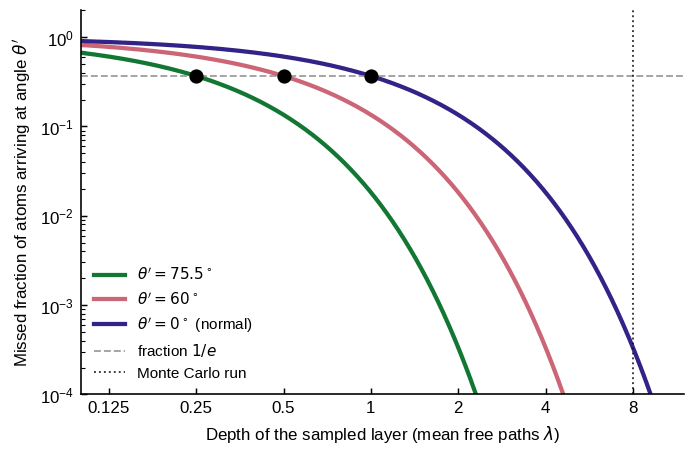

When fast ions hit a solid, they set its atoms moving, and some of these atoms reach the surface from below. How deep do they come from? The curves answer this for a simple model: atoms start equally often at every depth, in all directions alike, and fly straight until they next collide.

**One atom.** The average flight between collisions is the mean free path $\lambda$. The chance of flying a distance $s$ without a collision is $e^{-s/\lambda}$, because each further stretch of equal length removes the same fraction of the survivors. An atom starting at depth $z$, at an angle $\theta'$ to the outward normal, must cover the slanted distance $z/\cos\theta'$. Its chance of arriving is therefore

$$e^{-z/(\lambda\cos\theta')}=e^{-z/L},\qquad L=\lambda\cos\theta'.$$

The slant acts just like a shorter free path $L$, measured straight down.

**All depths together.** Now add up the arrivals from every depth below some level $d$:

$$\int_d^\infty e^{-z/L}\,dz = L\,e^{-d/L}.$$

With $d=0$ this gives the total, $L$. Suppose a calculation starts atoms only between the surface and depth $d$. The fraction of arrivals it misses is the first sum divided by the total, $e^{-d/L}$. This is the height of each curve.

**The shape.** Doubling $d$ squares the missed fraction. Squaring 0.9 changes little, but squaring 0.01 costs two powers of ten. Each step between labelled ticks on the depth axis is a doubling, so the curves start almost flat and then plunge.

The three curves are also copies of one another, shifted sideways. Only the ratio $d/L$ matters, and on a logarithmic axis a change of $L$ by some factor moves the whole curve by a fixed distance.

**The dots.** At $d=L$ the missed fraction is $1/e$, the dashed line. So the depth beneath each black dot is $L$ itself, in units of $\lambda$. Read off the three depths and compare them with the cosines of the angles in the legend: they are the same numbers.

They tell you something else too. The total number of arrivals was also $L$. The dots therefore give the relative numbers of atoms reaching the surface in the three directions, for equal small cones of directions. This is where the cosine in the current at a surface comes from: atoms heading straight out are drawn from a thicker layer than atoms on slanted paths.

**A layer that is too thin.** Follow the depth of one mean free path upwards. The dark blue curve shows that about 37% of the normal arrivals are missed, while the green curve shows a loss of only about 2% at $75.5^\circ$. The full source would send four times as many atoms along the normal as at $75.5^\circ$. The thin layer gives

$$\frac{1\times(1-0.37)}{0.25\times(1-0.02)}\approx2.6 .$$

Cutting off the depth does more than lose atoms: it distorts their directions, because the normal ones suffer most.

**A layer that is deep enough.** The dotted line marks the depth used in a Monte Carlo run, a simulation that follows atoms with random numbers. Of all directions, the normal one loses most, so the dark blue curve sets the limit. Read its height at the dotted line and multiply by 61 000, roughly the number of atoms that escaped in that run. The cut-off cost at most about twenty atoms. Random scatter in such a count, if the atoms are independent, is about $\sqrt{61\,000}\approx250$, so the missing depth is hidden far below the noise.

For $60^\circ$, $L$ is half as long, so the missed fraction is the square of the one you just read: about $10^{-7}$, well below the bottom of the frame.

Greater depth would not make the model itself more real, however. In an actual solid, no collisions happen beyond the surface to send atoms back, so the supply of moving atoms just beneath it can differ from the uniform one assumed here.